# Numerical rank as a search over directions

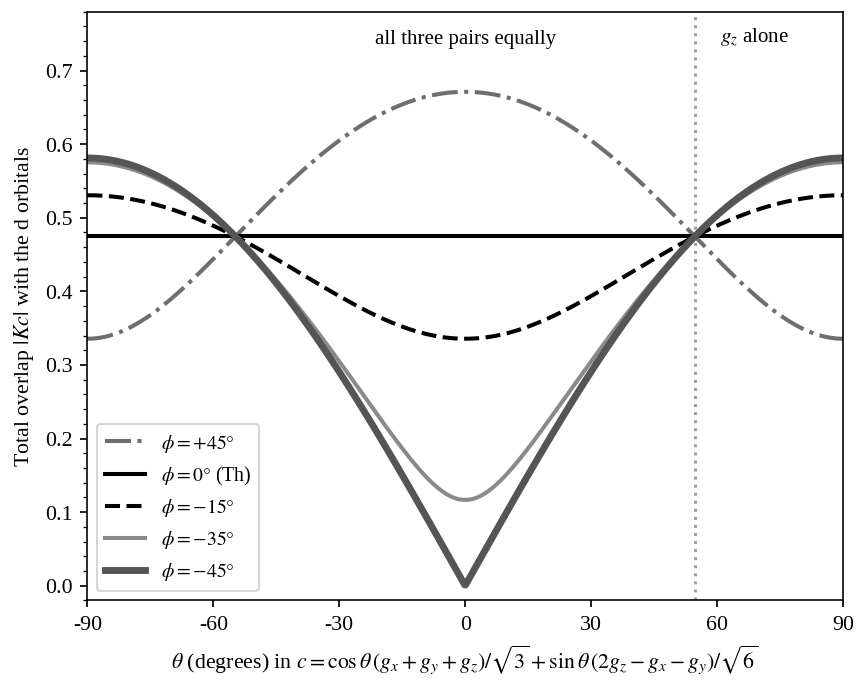

In a model of W(NMe₂)₆ with Gaussian orbitals of chosen exponents, $g_x,g_y,g_z$ are the inversion-even lone-pair combinations of the three trans nitrogen pairs. The $3\times3$ matrix $K$ holds their overlaps with $d_{xy},d_{yz},d_{zx}$. All lone pairs are turned by a common angle $\phi$ about their W–N bonds, starting from the $T_h$ arrangement.

## What the decomposition finds

Singular value decomposition seeks the unit vectors $c$ at which $|Kc|^2$ is stationary. On this scan they lie at $\theta=0$ and $\theta=\pm90^\circ$. The third direction, $(g_x-g_y)/\sqrt2$, is perpendicular to the scanned plane and, by threefold symmetry, repeats the value at $90^\circ$.

Follow the dotted line to where the curves meet. Here $c$ is $g_z$ alone, and its total overlap is blind to $\phi$. The same holds for $g_x$ and $g_y$, so testing the pairs one by one could never reveal a lost bond. The loss appears only in their equal mixture, at the foot of the V.

The crossing still fixes something: three times its squared height is the sum of the squared singular values. When one value vanishes, the other two share that sum, so the thick curve must end $\sqrt{3/2}\approx1.22$ times higher than the crossing. The axis confirms it.

## What the tolerance does

Numerical rank is the number of singular values above a tolerance $\tau$. Lay a horizontal ruler at 0.05, then at 0.2, and compare it with the minimum of the thin grey curve: the rank drops from 3 to 2. With the six σ pairs included, the count of bonding electrons changes from 18 to 16, although the molecule has not moved.

The central value follows $0.67\,|\sin(\phi+45^\circ)|$, where 0.67 is the summit of the dash-dotted curve. Setting it equal to $\tau$ gives the half-width of the "16-electron" window around $\phi=-45^\circ$: about 4° for $\tau=0.05$ and 17° for $\tau=0.2$. Only the exact zero is independent of this choice, so report the smallest singular value beside the rank.